# The inverse-cube attraction between two undoped graphene sheets

Two neutral sheets attract each other when the charge fluctuations of one become correlated with those of the other. For two undoped graphene sheets a distance $D$ apart, the premises below lead to an energy per unit area of the form $-C_3/D^3$, with $C_3$ given by a single integral. The route has three stages: find how one sheet responds to a potential, turn that response into a ground-state energy of the pair, and extract the dependence on $D$. At each **Predict**, write down an answer before you read on.

## 1. Premises and conventions

**P1. The sheets.** The sheets are planes of zero thickness at $z=0$ and $z=D$, each of area $A\to\infty$. The electrons of each are modelled as four flavours (two spins times two valleys) of massless Dirac fermions with the Hamiltonian

$$H_0=\hbar v\,(\sigma_xk_x+\sigma_yk_y).$$

Here $v$ is the Dirac velocity, $\mathbf k$ is the in-plane wave vector and $\sigma_x,\sigma_y$ are Pauli matrices. The cone extends to all $\mathbf k$, and the density operator does not connect different flavours.

**P2. No doping, zero temperature.** Without interaction, the lower band is full and the upper band is empty. A uniform positive background in each plane makes that sheet neutral.

**P3. No tunnelling.** Electrons do not pass from one sheet to the other.

**P4. The interaction.** Charges interact through the instantaneous Coulomb potential in a uniform, isotropic medium that fills all space, including the gap. Its relative permittivity $\varepsilon\ge1$ is independent of frequency and wave vector, and its own energy is independent of $D$.

**P5. The random-phase approximation (RPA).** When the interaction is multiplied by a factor $\lambda$ that rises from 0 to 1, the ground state evolves continuously. It keeps its symmetry under in-plane translations, rotations and exchange of the sheets. At each $\lambda$ the electrons respond as free electrons would to the sum of the applied potential and the potential of the induced charge.

We use SI units, write $e$ for the elementary charge and abbreviate

$$\kappa=\frac{e^2}{4\pi\varepsilon_0\varepsilon},$$

so that two electrons a distance $r$ apart have the energy $\kappa/r$.

The density response $\chi$ is defined by $\delta n=\chi\,\delta U$. Here $\delta U$ is a small potential energy with in-plane wave vector $\mathbf q$, and $\delta n$ is the induced number of electrons per unit area. We work at imaginary frequency $\omega=iu$ with $u>0$, which describes a perturbation growing as $\exp(ut)$.

Let $\rho_{\mathbf q}=\sum_j\exp(-i\mathbf q\cdot\mathbf r_j)$ be the density operator. For a ground state $|0\rangle$ that is invariant under translations and rotations, first-order perturbation theory (the Kubo formula) gives

$$\chi(q,iu)=-\frac{1}{\hbar A}\sum_m\big|\langle m|\rho_{\mathbf q}^\dagger|0\rangle\big|^2\,\frac{2\omega_m}{\omega_m^2+u^2},\tag{1}$$

where $\hbar\omega_m$ is the excitation energy of the state $|m\rangle$. With this convention $\chi$ is negative: electrons move away from places where their potential energy is raised.

## 2. The Coulomb coupling of two density waves

> **Predict.** A charge wave of wave number $q$ lies in one sheet. Over what distance does its potential decay away from the sheet?

A surface charge of amplitude $Q$ in the plane $z=0$ produces a potential whose amplitude $\phi(z)$ obeys Poisson's equation,

$$\frac{d^2\phi}{dz^2}-q^2\phi=-\frac{Q}{\varepsilon_0\varepsilon}\,\delta(z).$$

The solution that decays on both sides is proportional to $\exp(-q|z|)$, so the decay length is $1/q$. Its slope must jump by $-Q/(\varepsilon_0\varepsilon)$ at $z=0$, which fixes

$$\phi(z)=\frac{Q}{2\varepsilon_0\varepsilon q}\exp(-q|z|).$$

Put $Q=-e\,\delta n$ and multiply by $-e$ to obtain the potential energy of an electron. The coupling is then $V$ within a sheet and $Vx$ between the sheets, where

$$V=\frac{2\pi\kappa}{q},\qquad x=\exp(-qD).\tag{2}$$

Waves with $q$ much larger than $1/D$ are therefore coupled across the gap with an exponentially small factor.

## 3. The response of one free sheet

> **Predict.** The response has the dimension 1/(energy × area). Use $\hbar$, $v$ and $q$ to find how the static response of a free sheet depends on $q$.

Premises P1 and P2 supply no length and no energy of their own. The combination with the right dimension is $q/(\hbar v)$, so the static response must be linear in $q$. We now find its coefficient and its dependence on $u$.

### The transitions

The eigenvalues of $H_0$ are $\pm\hbar vk$. If $\varphi$ is the polar angle of $\mathbf k$, the eigenvectors are

$$|\mathbf k,\pm\rangle=\frac{1}{\sqrt2}\begin{pmatrix}1\\ \pm\exp(i\varphi)\end{pmatrix}.$$

The operator $\rho_{\mathbf q}^\dagger$ moves an electron from $\mathbf k$ to $\mathbf k'=\mathbf k+\mathbf q$. By P2 and the Pauli principle, the electron must start in the lower band and end in the upper band. The transition frequency is thus $\omega_m=v(k+k')$. With $\theta$ the angle between $\mathbf k$ and $\mathbf k'$, the squared matrix element is

$$M=\left|\frac{1-\exp(i\theta)}{2}\right|^2=\frac{1-\cos\theta}{2}=\frac{q^2-(k'-k)^2}{4kk'}.$$

The last form uses the law of cosines, $q^2=k^2+k'^2-2kk'\cos\theta$. Summing over the four flavours in (1) gives the free response

$$\chi_0=-\frac{4}{\hbar}\int\frac{d^2k}{(2\pi)^2}\,M\,\frac{2v(k+k')}{v^2(k+k')^2+u^2}.\tag{3}$$

### The integral

> **Predict.** What shape do the curves of constant transition frequency have in the $\mathbf k$ plane, and which coordinates does that suggest?

The sum $k+k'$ is the sum of the distances from $\mathbf k$ to the points $\mathbf 0$ and $-\mathbf q$. The curves are ellipses with these two foci, so we use elliptic coordinates. With $\mathbf q$ along the first axis, set

$$k_x=\frac q2(\cosh\xi\cos\eta-1),\qquad k_y=\frac q2\sinh\xi\sin\eta,$$

where $\xi\ge0$ and $0\le\eta<2\pi$. Squaring and adding the components of $\mathbf k$ and of $\mathbf k'$ gives

$$k=\frac q2(\cosh\xi-\cos\eta),\qquad k'=\frac q2(\cosh\xi+\cos\eta).$$

Hence $k+k'=q\cosh\xi$ and $k'-k=q\cos\eta$. The matrix element and the area element become

$$M=\frac{\sin^2\eta}{\cosh^2\xi-\cos^2\eta},\qquad d^2k=\frac{q^2}{4}(\cosh^2\xi-\cos^2\eta)\,d\xi\,d\eta.$$

Their product is $(q^2/4)\sin^2\eta\,d\xi\,d\eta$, so the two integrations separate. The integral of $\sin^2\eta$ over a full turn is $\pi$, and (3) reduces to

$$\chi_0=-\frac{q^2}{2\pi\hbar}\int_0^\infty\frac{vq\cosh\xi\,d\xi}{v^2q^2\cosh^2\xi+u^2}.$$

Substitute $w=vq\sinh\xi$. The numerator becomes $dw$ and the denominator becomes $w^2+v^2q^2+u^2$. The integral then equals $\pi/(2\sqrt{v^2q^2+u^2})$, and

$$\boxed{\chi_0(q,iu)=-\frac{q^2}{4\hbar\sqrt{v^2q^2+u^2}}}\tag{4}$$

At $u=0$ this is $-q/(4\hbar v)$, as the dimensional argument required.

## 4. From response to energy

### Two independent channels

> **Predict.** The two sheets are identical. Which combinations of their densities remove the cross term from the interaction?

The sum and the difference do so. Label the sheets 1 and 2 and define $\rho_\pm=(\rho_1\pm\rho_2)/\sqrt2$ at each $\mathbf q$. By (2), the interaction operator is

$$W=\frac{1}{2A}\sum_{\mathbf q\ne0}\sum_\pm V_\pm\,\rho_\pm\rho_\pm^\dagger+\text{const},\qquad V_\pm=V(1\pm x).\tag{5}$$

Expanding the products returns $V$ for the terms within a sheet and $Vx$ for the terms between sheets. The constant removes the interaction of each electron with itself and is independent of $D$. The term with $\mathbf q=0$ is cancelled by the backgrounds of P2.

Under exchange of the sheets, $\rho_+$ is even and $\rho_-$ is odd, so a potential in one channel induces no density in the other. At $\lambda=0$ the sheets are independent by P3. Each channel then has the free response $(\chi_0+\chi_0)/2=\chi_0$.

### Switching on the interaction

Let $\mathcal E(\lambda)$ be the ground-state energy when the interaction is $\lambda W$. The Hellmann–Feynman theorem applies to the continuously evolving state of P5 and gives $d\mathcal E/d\lambda=\langle W\rangle_\lambda$. By (5), we need the mean square fluctuation $\langle\rho_\pm\rho_\pm^\dagger\rangle_\lambda$.

> **Predict.** Which operation on (1) removes the excitation frequencies and leaves the bare sum of squared matrix elements?

Integration over $u$ does it, because

$$\int_0^\infty\frac{2\omega_m\,du}{\omega_m^2+u^2}=\pi$$

for every $\omega_m>0$. Completeness of the states $|m\rangle$ then turns the sum into a ground-state average. The ground state contributes no term of its own at $\mathbf q\ne0$, since it is uniform. We obtain the zero-temperature fluctuation–dissipation relation,

$$\frac1A\langle\rho_\pm\rho_\pm^\dagger\rangle_\lambda=-\frac\hbar\pi\int_0^\infty\chi_\pm^\lambda(q,iu)\,du.$$

Insert this into (5), replace $A^{-1}\sum_{\mathbf q}$ by $\int d^2q/(2\pi)^2$, and integrate over $\lambda$:

$$\frac{\mathcal E(1)}{A}=\text{const}-\frac{\hbar}{2\pi}\int\frac{d^2q}{(2\pi)^2}\int_0^\infty du\sum_\pm\int_0^1V_\pm\chi_\pm^\lambda\,d\lambda.\tag{6}$$

The constant now includes the energy of the free sheets and is still independent of $D$. We keep fixed upper cutoffs on $q$ and $u$ until the energy of the separated sheets has been subtracted, and then send the cutoffs to infinity.

### The RPA step

By P5, the density induced in a channel satisfies $\delta n=\chi_0(\delta U+\lambda V_\pm\delta n)$. Solving for $\delta n$ gives

$$\chi_\pm^\lambda=\frac{\chi_0}{1-\lambda V_\pm\chi_0}.$$

Since $\chi_0<0$ and $V_\pm>0$, the denominator is at least 1, and the integral over $\lambda$ meets no pole:

$$-\int_0^1\frac{V_\pm\chi_0\,d\lambda}{1-\lambda V_\pm\chi_0}=\ln(1-V_\pm\chi_0).$$

Equation (6) becomes

$$\frac{\mathcal E(1)}{A}=\text{const}+\frac{\hbar}{2\pi}\int\frac{d^2q}{(2\pi)^2}\int_0^\infty du\sum_\pm\ln(1-V_\pm\chi_0).\tag{7}$$

## 5. The part that depends on the distance

The interaction energy $E$ is defined as $\mathcal E(1)$ at separation $D$ minus its value at infinite separation, where $x=0$ and $V_\pm=V$.

> **Predict.** Bringing the sheets together raises $V_+$ and lowers $V_-$ by the same amount. Do the two changes in (7) cancel? If not, which sign survives?

They cancel to first order in $x$. The logarithm is concave, however, so the decrease outweighs the increase and the energy falls. To see this in a formula, put $a=-V\chi_0>0$. The difference of the integrands is

$$\ln\frac{(1+a+ax)(1+a-ax)}{(1+a)^2}=\ln(1-f^2x^2),\qquad f=\frac{a}{1+a}.$$

Nothing depends on the direction of $\mathbf q$, so $d^2q/(2\pi)^2$ becomes $q\,dq/(2\pi)$, and

$$\frac EA=\frac{\hbar}{4\pi^2}\int_0^\infty q\,dq\int_0^\infty du\,\ln\!\big[1-f^2\exp(-2qD)\big].\tag{8}$$

Because $0<f<1$, the logarithm is negative throughout, and so is $E$.

The factor $f$ has a direct meaning. An isolated sheet in an applied potential $\delta U$ acquires the density $\chi_0\,\delta U/(1+a)$, which creates the potential $V\chi_0\,\delta U/(1+a)=-f\,\delta U$. Thus $f$ is the fraction of the applied potential that the sheet cancels. The product $f^2\exp(-2qD)$ describes a round trip: one response by each sheet and two crossings of the gap.

## 6. The power law

Insert (2) and (4) into the definition of $a$:

$$a=\frac{2\pi\kappa}{q}\,\frac{q^2}{4\hbar\sqrt{v^2q^2+u^2}}=\frac{g}{\sqrt{1+s^2}}.$$

Here we have introduced the scaled frequency $s$ and the dimensionless coupling $g$,

$$s=\frac{u}{vq},\qquad g=\frac{\pi\kappa}{2\hbar v}=\frac{e^2}{8\varepsilon_0\varepsilon\hbar v}.\tag{9}$$

The medium enters by dividing the vacuum coupling by $\varepsilon$. The screened fraction is

$$f(s)=\frac{g}{g+\sqrt{1+s^2}}.\tag{10}$$

> **Predict.** The fraction $f$ depends on $q$ and $u$ through the ratio $s$. Count the powers of $D$ in (8) without doing an integral.

The exponential sets the scale $q\sim1/D$, so $q\,dq$ supplies $D^{-2}$. At fixed $q$ we have $du=vq\,ds$, which supplies one more factor $1/D$. The energy must go as $D^{-3}$.

To find the coefficient, change the variable from $u$ to $s$. The integrand has one sign, so Tonelli's theorem allows us to exchange the integrations:

$$\frac EA=\frac{\hbar v}{4\pi^2}\int_0^\infty ds\int_0^\infty q^2\ln\!\big[1-f(s)^2\exp(-2qD)\big]\,dq.$$

Expand the logarithm with $\ln(1-p)=-\sum_{n\ge1}p^n/n$, which converges for $0\le p<1$. The $n$th term represents $n$ round trips. All terms have the same sign, so they may be integrated one by one, using

$$\int_0^\infty q^2\exp(-2nqD)\,dq=\frac{2}{(2nD)^3}=\frac{1}{4n^3D^3}.$$

> **Predict.** With what power of $n$ is the $n$th round trip weighted in the sum?

The logarithm gives $1/n$ and the integral gives $1/n^3$, so the weight is $1/n^4$. In terms of the polylogarithm $\mathrm{Li}_j(p)=\sum_{n\ge1}p^n/n^j$, the integral over $q$ is $-\mathrm{Li}_4(f^2)/(4D^3)$. The result is

$$\boxed{\frac EA=-\frac{C_3}{D^3},\qquad C_3=\frac{\hbar v}{16\pi^2}\,J(g),\qquad J(g)=\int_0^\infty\mathrm{Li}_4\big(f(s)^2\big)\,ds}\tag{11}$$

with $g$ from (9) and $f$ from (10). The integral is finite, because $\mathrm{Li}_4(f^2)\le\mathrm{Li}_4(1)\,f^2$ and $f<g/(g+s)$, whose square integrates to $g$. This justifies removing the cutoffs.

The force per unit area, counted as positive for repulsion, is

$$P=-\frac{d}{dD}\frac EA=-\frac{3C_3}{D^4}.\tag{12}$$

Equations (11) and (12) hold under P1–P5: unbounded Dirac cones, no doping, zero temperature, no tunnelling, an instantaneous interaction in a uniform medium of constant permittivity, and the RPA. No expansion in $g$ or in $1/D$ was made.

## 7. How the coefficient depends on the coupling

### A closed form that brackets the integral

Let $J_1=\int_0^\infty f^2\,ds$ be the contribution of a single round trip. The ratio $\mathrm{Li}_4(p)/p=1+p/16+p^2/81+\dots$ increases with $p$, and $f$ is largest at $s=0$, where it equals $f_0=g/(1+g)$. Therefore

$$J_1<J<J_1\,\frac{\mathrm{Li}_4(f_0^2)}{f_0^2}.\tag{13}$$

To evaluate $J_1$, put $s=\sinh\xi$:

$$J_1=g^2\int_0^\infty\frac{\cosh\xi\,d\xi}{(g+\cosh\xi)^2}=g^2\,\frac{d(gK)}{dg},\qquad K=\int_0^\infty\frac{d\xi}{g+\cosh\xi}.$$

The second equality follows by differentiating $g/(g+\cosh\xi)$ with respect to $g$. For $g<1$, the substitution $t=\tanh(\xi/2)$ gives

$$K=\int_0^1\frac{2\,dt}{1+g+(1-g)t^2}=\frac{\arccos g}{\sqrt{1-g^2}}.$$

Carrying out the derivative, we find

$$J_1=g^2\,\frac{\arccos g-g\sqrt{1-g^2}}{(1-g^2)^{3/2}},\qquad g<1.\tag{14}$$

### Weak and strong coupling

> **Predict.** For small $g$, each sheet responds in proportion to $g$, so $J$ should go as $g^2$. Does this growth continue at large $g$, given that $f$ cannot exceed 1?

As $g\to0$, the two bounds in (13) have a ratio that tends to 1, and (14) gives $J/g^2\to\pi/2$. In this limit

$$C_3\simeq\frac{\hbar vg^2}{32\pi}=\frac{\pi\kappa^2}{128\,\hbar v}.\tag{15}$$

At large $g$ the height of $f$ saturates while its width in $s$ grows in proportion to $g$, so the growth becomes linear. Put $s=gt$:

$$\frac Jg=\int_0^\infty\mathrm{Li}_4\!\left[\Big(1+\sqrt{t^2+g^{-2}}\Big)^{-2}\right]dt.\tag{16}$$

The integrand increases with $g$ towards $\mathrm{Li}_4[(1+t)^{-2}]$. By monotone convergence, and since $(1+t)^{-2n}$ integrates to $1/(2n-1)$, the limit of $J/g$ is

$$c_\infty=\sum_{n=1}^\infty\frac{1}{n^4(2n-1)},$$

whose value is 1.024. For $g\to\infty$ we thus have $C_3\to c_\infty\kappa/(32\pi)$, from which the Dirac velocity has dropped out.

Compared with its two limiting forms, $\pi g^2/2$ and $c_\infty g$, the full integral $J(g)$ of (11) is smaller at every coupling. On the logarithmic axes of the figure, its slope falls smoothly from 2 to 1 as $g$ grows. The two limiting lines cross at $g=2c_\infty/\pi$ = 0.65, and near this coupling neither is a good approximation.

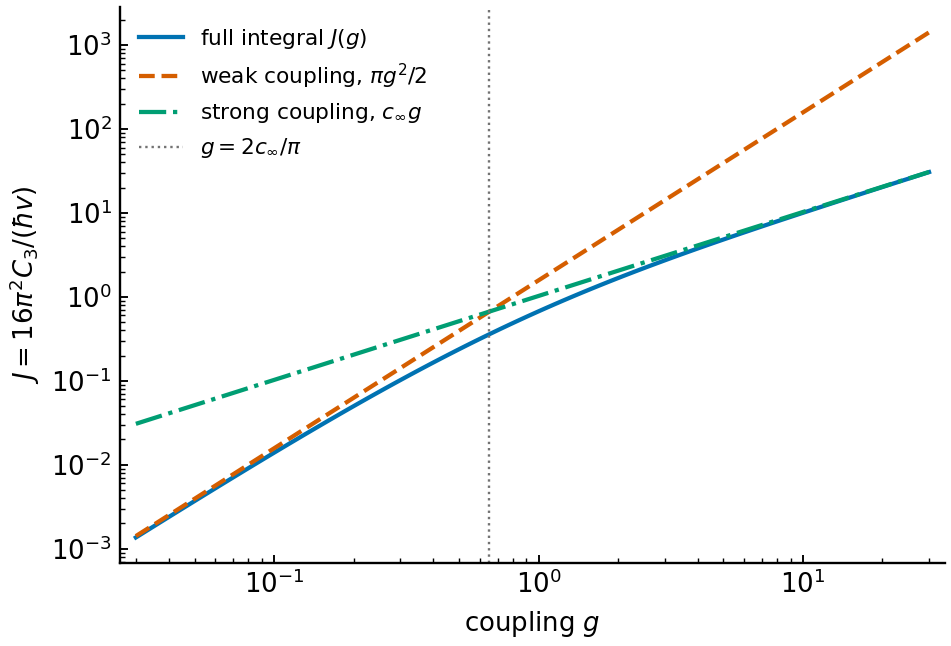

### The effect of the medium

> **Predict.** Embedding the sheets divides $g$ by $\varepsilon$ at fixed $v$. Does it divide the attraction by $\varepsilon$, by $\varepsilon^2$, or by something in between?

The two limits give $\varepsilon^2$ at weak coupling and $\varepsilon$ at strong coupling. We can prove that every finite coupling lies in between. Equation (16) already shows that $J/g$ increases with $g$.

For the other side, (10) gives $g\,\partial f/\partial g=f(1-f)$, and the series gives $p\,d\mathrm{Li}_4/dp=\mathrm{Li}_3(p)$. Comparison with the geometric series shows that $\mathrm{Li}_3(p)<p/(1-p)$. Hence

$$g\frac{\partial}{\partial g}\mathrm{Li}_4(f^2)=2(1-f)\,\mathrm{Li}_3(f^2)<\frac{2f^2}{1+f}<2\,\mathrm{Li}_4(f^2).$$

Integration over $s$ yields $g\,dJ/dg<2J$, so $J/g^2$ decreases with $g$. Apply both monotonicity statements to the vacuum coupling $g_{\rm vac}$ and the reduced coupling $g_{\rm vac}/\varepsilon$. For $\varepsilon>1$ they give

$$\frac{1}{\varepsilon^2}<\frac{C_3}{C_3^{\rm vac}}=\frac{J(g_{\rm vac}/\varepsilon)}{J(g_{\rm vac})}<\frac1\varepsilon.\tag{17}$$

## 8. Why a sum over atom pairs misses the power

> **Predict.** Spread atoms uniformly over each sheet with $n_a$ per unit area, and let every pair attract with the energy $-C_6/r^6$. What power of $D$ results?

One atom sees the other sheet as rings of radius $R$, each holding $2\pi n_aR\,dR$ atoms. Summing over the rings and over the atoms of the first sheet gives

$$\frac{E_{\rm pair}}{A}=-n_a^2C_6\int_0^\infty\frac{2\pi R\,dR}{(R^2+D^2)^3}=-\frac{\pi n_a^2C_6}{2D^4}.$$

Matching this to (11) would require $C_6=2C_3D/(\pi n_a^2)$. No coefficient that is independent of $D$ can reproduce the Dirac result.

Equation (8) shows where the difference arises, since its derivation did not use the particular form (4). Write $\chi_0=-q^2b$. A sheet whose in-plane polarisation follows the local field has a $b$ that is independent of $q$: one factor $q$ turns the potential into a field, and the other turns the polarisation into a charge. Take such a $b(u)$ to be bounded and square-integrable.

At large $D$, with $q$ of order $1/D$, the fraction $f$ then tends to $2\pi\kappa bq$, which goes to zero. The first term of the logarithm gives the leading behaviour,

$$\frac EA\simeq-\hbar\kappa^2\int_0^\infty q^3\exp(-2qD)\left[\int_0^\infty b^2\,du\right]dq.\tag{18}$$

The bracket is a constant and the remaining integral is $3/(8D^4)$. Local polarisability thus leads to the same power as the pair sum.

For the Dirac sheet, (18) is the leading term at small $g$, and (4) gives

$$b=\frac{1}{4\hbar\sqrt{v^2q^2+u^2}},\qquad\int_0^\infty b^2\,du=\frac{\pi}{32\hbar^2vq}.$$

The bracket now grows as $1/q$ at long wavelengths, because the lowest transition frequency at wave number $q$ is $vq$ and vanishes with $q$. This factor turns $D^{-4}$ into $D^{-3}$. Inserting it into (18) gives $E/A=-\pi\kappa^2/(128\,\hbar vD^3)$, in agreement with (15).

## 9. Numerical illustration: a graphene pair in h-BN

Consider two undoped graphene sheets embedded in hexagonal boron nitride (h-BN), at a separation of 10 nm. We represent the h-BN by the uniform, isotropic medium of P4 with an assumed relative permittivity of 4, and give the sheets an assumed Dirac velocity of 1.0 × 10⁶ m/s. Both are parameters of a model, and the numbers below are results of that model.

By (9), the coupling in vacuum would be $g_{\rm vac}$ = 3.44. The medium reduces it to $g$ = 0.859. The largest screened fraction is then $f_0$ = 0.462.

> **Predict.** Since $g<1$, you can use (14). Evaluate it and bracket $J$ with (13). Then use (17) to bracket the factor by which the medium weakens the attraction.

Equation (14) gives the lower bound $J_1$ = 0.5373, and (13) gives the upper bound 0.5448. Numerical integration of (11) gives $J$ = 0.5407, which lies between them. Repeated round trips add 0.64 percent to the single-trip value.

With $\hbar v$ = 0.658 eV nm, equations (11) and (12) give the following values. The vacuum column uses the same velocity and separation.

| Quantity | Model h-BN | Vacuum |
|---|---|---|
| $g$ | 0.859 | 3.44 |
| $J(g)$ | 0.541 | 3.17 |
| $C_3$ (meV nm) | 2.25 | 13.2 |
| $E/A$ (J/m²) | −3.61 × 10⁻⁷ | −2.12 × 10⁻⁶ |
| $P$ (Pa) | −108 | −636 |

The ratio $C_3/C_3^{\rm vac}$ is 0.170, between the bounds $1/\varepsilon^2$ = 0.0625 and $1/\varepsilon$ = 0.250 of (17). The model medium leaves the exponent unchanged and weakens the attraction by a factor of 5.87 at every separation. At 10 nm the embedded sheets pull on each other with a force per unit area of 108 Pa.